\section*{Cutoff of the bottom signal from a hole in a metal film}

\subsection*{Problem (30 marks)}

A circular hole of radius $a$ and depth $d$ is filled with a lossless, nonmagnetic dielectric of index $n$. Its wall, its flat floor and the flat top of the film are perfect conductors. A linearly polarised plane wave of vacuum wavelength $\lambda$ arrives at normal incidence from vacuum. The bottom signal $B$ is the far-field amplitude of this hole minus that of an infinitely deep one, in a fixed detection channel.

(a) Find the lowest mode and its decay constant. (b) Reduce the decay law to dimensionless groups. (c) Derive the depth dependence of $|B|^2$. (d) Give the limits in $a$, $\lambda$ and $n$. (e) Locate the crossovers. (f) Evaluate the results for oxide-filled holes of diameter 200 nm in copper at 2000 nm, with depth 300 nm, an assumed oxide index of 1.45, and copper replaced by the perfect conductor of the model.

\subsection*{(a) Lowest mode (5 marks)}

Fields vary as $e^{-i\omega t}$, and $z$ points into the film. With $k=2\pi n/\lambda$, a TE mode has
\begin{equation}
H_z=J_m(\gamma r)\cos(m\phi)\,e^{-\kappa z},\qquad \kappa^2=\gamma^2-k^2 .
\end{equation}
The wall requires $E_\phi\propto\partial_rH_z=0$, so $J_m'(\gamma a)=0$. A TM mode has $E_z\propto J_m(\gamma r)$, so $J_m(\gamma a)=0$. The cross-section has a single conducting boundary, so there is no TEM mode.

The smallest root is found as follows.
\begin{itemize}
\item For $m\ge1$, Bessel's equation reads $x(xJ_m')'=(m^2-x^2)J_m$. Its right side is positive for $0<x<m$, so $J_m'$ has no zero there or at $x=m$. TE roots with $m\ge2$ therefore exceed 2.
\item For $m=1$ the first TE root is $j=$ 1.8412, which is below 2.
\item For $m=0$ the first TE root is 3.8317, because $J_0'=-J_1$.
\item The smallest TM root is the first zero of $J_0$, 2.4048.
\end{itemize}
The lowest mode is TE$_{11}$. It decays when
\begin{equation}
\frac{2\pi na}{\lambda}<j,\qquad
\kappa=\sqrt{\left(\frac{j}{a}\right)^2-\left(\frac{2\pi n}{\lambda}\right)^2}. \label{kappa}
\end{equation}
The incident field has azimuthal order 1 about the hole axis, so it has the symmetry of this mode.

\subsection*{(b) Dimensional analysis (3 marks)}

Inside the filling, $n$ and $\lambda$ enter the decay constant through $k$ alone. The lengths $a$, $1/k$, $d$ and $1/\kappa$ give the groups
\begin{equation}
u=ka=\frac{2\pi na}{\lambda},\qquad s=\frac da,\qquad \kappa a=\sqrt{j^2-u^2}.
\end{equation}
A wave that goes down and back travels $2d$. Its amplitude acquires $q=e^{-2\kappa d}$, and its intensity acquires
\begin{equation}
T=q^2=e^{-4\kappa d}=\exp\left(-4s\sqrt{j^2-u^2}\right). \label{T}
\end{equation}

\subsection*{(c) Small and large depth (8 marks)}

Let the aperture field have the TE$_{11}$ profile with amplitude $E_0$. This is the single-mode premise. The floor makes the transverse electric field vanish at $z=d$, so
\begin{equation}
E(z)=E_0\frac{\sinh[\kappa(d-z)]}{\sinh(\kappa d)} .
\end{equation}
Faraday's law then gives the admittance at the aperture as $Y\coth(\kappa d)$, with $Y=\eta\kappa$ and $\eta=i/(\omega\mu_0)$. The outer half-space supplies the magnetic amplitude $S-Y_tE_0$, where neither $S$ nor $Y_t$ depends on $d$. Continuity gives
\begin{equation}
E_0=\frac{S}{Y_t+Y\coth(\kappa d)} .
\end{equation}
The far field depends linearly on $E_0$, with a factor $g$. Subtracting the infinitely deep case, for which $\coth(\kappa d)\to1$, gives
\begin{equation}
B=-\frac{2gSY}{(Y_t+Y)^2}\,\frac{q}{1-\Gamma q},\qquad
\Gamma=\frac{Y_t-Y}{Y_t+Y}. \label{B}
\end{equation}

\textbf{Deep hole.} For $|\Gamma|q\ll1$,
\begin{equation}
|B|^2=C\,e^{-4\kappa d}\left[1+2\,\mathrm{Re}(\Gamma)\,e^{-2\kappa d}+O(q^2)\right],
\quad C=\left|\frac{2gSY}{(Y_t+Y)^2}\right|^2 . \label{deep}
\end{equation}
The factor $C$ does not depend on $d$. The bottom-reflected intensity thus scales as $e^{-4\kappa d}$, and the second round trip supplies the leading correction.

If the detector also receives the amplitude $r_\infty$ of the infinitely deep hole, the depth-dependent part of the total intensity is
\begin{equation}
|r_\infty+B|^2-|r_\infty|^2=2\,\mathrm{Re}(r_\infty^*B)+|B|^2 .
\end{equation}
Its interference term scales as $e^{-2\kappa d}$ when the coefficient of that term is nonzero.

\textbf{Shallow hole.} For $d\to0$ at fixed $\kappa$, $\coth(\kappa d)=1/(\kappa d)+O(\kappa d)$, so
\begin{equation}
B=gS\left[-\frac1{Y_t+Y}+\frac d\eta-\frac{Y_td^2}{\eta^2}+O(d^3)\right].
\end{equation}
The signal tends to a constant: the floor short-circuits the aperture.

\textbf{Next mode.} Let the aperture field also contain TM$_{11}$, the next mode of azimuthal order 1, with root $j_2=$ 3.8317 and decay constant $\kappa_2$. To first order in the returns, the floor changes the admittance of each mode by an amount proportional to its own $e^{-2\kappa_id}$. TM$_{11}$ therefore adds a term in $e^{-2\kappa_2d}$ to $B$. Since $j_2>2j$,
\begin{equation}
(\kappa_2^2-4\kappa^2)a^2=j_2^2-4j^2+3u^2>0 ,
\end{equation}
and this term falls faster with depth than the second round trip, which scales as $e^{-4\kappa d}$ in amplitude.

\subsection*{(d) Limits in radius, wavelength and index (7 marks)}

The cutoff values, each at fixed other parameters, are
\begin{equation}
a_c=\frac{j\lambda}{2\pi n},\qquad \lambda_c=\frac{2\pi na}{j},\qquad n_c=\frac{j\lambda}{2\pi a},
\qquad \frac uj=\frac a{a_c}=\frac{\lambda_c}\lambda=\frac n{n_c}.
\end{equation}

\textbf{Far below cutoff} (small $a$, large $\lambda$ or small $n$). Expanding the root gives
\begin{equation}
\kappa a=j-\frac{u^2}{2j}-\frac{u^4}{8j^3}+O(u^6),\qquad
T\simeq\exp\left(-\frac{4jd}{a}+\frac{8\pi^2n^2ad}{j\lambda^2}\right). \label{static}
\end{equation}
The leading decay constant $j/a$ contains neither $\lambda$ nor $n$.

\textbf{Just below cutoff.} With $0<\delta\ll1$,
\begin{equation}
\begin{array}{ll}
a=a_c(1-\delta): & \kappa=(j/a_c)\sqrt{2\delta}\,(1+3\delta/4+\dots),\\[3pt]
\lambda=\lambda_c(1+\delta): & \kappa=(j/a)\sqrt{2\delta}\,(1-3\delta/4+\dots),\\[3pt]
n=n_c(1-\delta): & \kappa=(j/a)\sqrt{2\delta}\,(1-\delta/4+\dots).
\end{array}
\end{equation}

\textbf{Far above cutoff} (large $a$, small $\lambda$ or large $n$). Here $\kappa=-i\beta$ and
\begin{equation}
\beta=\sqrt{k^2-\frac{j^2}{a^2}}=k\left[1-\frac{j^2}{2u^2}+O(u^{-4})\right].
\end{equation}
Then $|q|=1$, and the TE$_{11}$ return is not attenuated.

\textbf{Scaling check.} The logarithmic derivatives of $T$ are
\begin{equation}
\frac{\partial\ln T}{\partial\ln a}=\frac{4dj^2}{\kappa a^2},\quad
\frac{\partial\ln T}{\partial\ln\lambda}=-\frac{4dk^2}{\kappa},\quad
\frac{\partial\ln T}{\partial\ln n}=\frac{4dk^2}{\kappa},\quad
\frac{\partial\ln T}{\partial\ln d}=-4\kappa d .
\end{equation}
Those for the three lengths $a$, $\lambda$ and $d$ sum to zero, as a dimensionless $T$ requires. Since $j^2/a^2>\kappa^2$, a given relative change in radius alters $T$ more than the same relative change in depth, to first order.

\subsection*{(e) Crossovers (4 marks)}

\textbf{Propagation to decay} lies at $u=j$.

\textbf{Shallow to deep} is set at $2\kappa d=1$, or $d_1=1/(2\kappa)$. At fixed depth $d>a/(2j)$ this condition fixes a wavelength above cutoff, close to it when $d\gg a$,
\begin{equation}
\lambda_1=\frac{\lambda_c}{\sqrt{1-[a/(2jd)]^2}},\qquad
\lambda_1-\lambda_c\simeq\lambda_c\frac{a^2}{8j^2d^2}\quad(d\gg a).
\end{equation}
Between $\lambda_c$ and $\lambda_1$ the return is evanescent but $2\kappa d<1$. For $\kappa\to0$ at fixed $d$, the single-mode result becomes
\begin{equation}
B=gS\left[-\frac{\eta}{Y_t(Y_td+\eta)}+\frac{\eta\kappa}{Y_t^2}+O(\kappa^2)\right],
\end{equation}
where $S$, $g$ and $Y_t$ take their values at the wavelength considered. The signal stays finite at cutoff.

\textbf{Wavelength-free to wavelength-dependent attenuation.} Replacing $\kappa$ by $j/a$ multiplies $T$ by $\exp[-4(j/a-\kappa)d]$. By (\ref{static}), the exponent reaches $-1$ at
\begin{equation}
d_2\simeq\frac{ja}{2u^2}=\frac{j\lambda^2}{8\pi^2n^2a}.
\end{equation}
A small correction to $\kappa$ thus changes $T$ by a factor of order $e$ once $d$ reaches $d_2$.

\subsection*{(f) Numbers (3 marks)}

The radius is $a=$ 100 nm. The values below belong to the perfect-conductor model with the assumed index.

\begin{center}
\begin{tabular}{lr}
Quantity & Value\\ \hline
$u=2\pi na/\lambda$ & 0.456\\
cutoff wavelength $\lambda_c$ & 495 nm\\
cutoff radius $a_c$ & 404 nm\\
cutoff index $n_c$ & 5.86\\
field decay length $1/\kappa$ & 56.1 nm\\
depth per factor $e$ in $T$, $1/(4\kappa)$ & 14.0 nm\\
shallow--deep crossover $d_1$ & 28.0 nm\\
width $\lambda_1-\lambda_c$ at $d=$ 300 nm & 2.04 nm\\
crossover depth $d_2$ & 444 nm
\end{tabular}
\end{center}

Since $u<j$, the lowest mode decays. The next table gives the exponent, the attenuation in decades, and the factor by which $T$ exceeds the estimate $e^{-4jd/a}$.

\begin{center}
\begin{tabular}{rrrr}
$d$ (nm) & $4\kappa d$ & $-\log_{10}T$ & $Te^{4jd/a}$\\ \hline
100 & 7.14 & 3.10 & 1.26\\
300 & 21.4 & 9.30 & 1.99\\
600 & 42.8 & 18.6 & 3.95
\end{tabular}
\end{center}

At $d=$ 300 nm the bottom-reflected intensity carries an attenuation of 9.30 decades. An interference term with nonzero coefficient carries half as many, 4.65. The first two depths lie below $d_2$ and the third lies above it.

The attenuation $-\log_{10}|T|$ of the TE$_{11}$ return is plotted against wavelength for $a=$ 100 nm, $d=$ 300 nm and $n=$ 1.45, with the full decay constant and with one and two terms of its expansion far below cutoff. It is zero up to $\lambda_c$, rises steeply just beyond it and then levels off towards the wavelength-free estimate. The two-term expansion lies too high near cutoff and merges with the full result at long wavelengths.

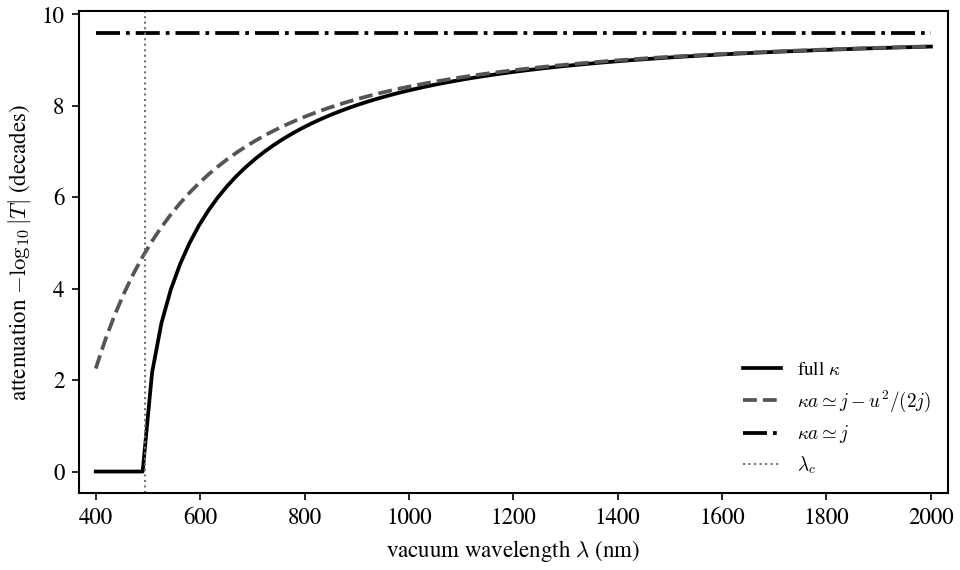

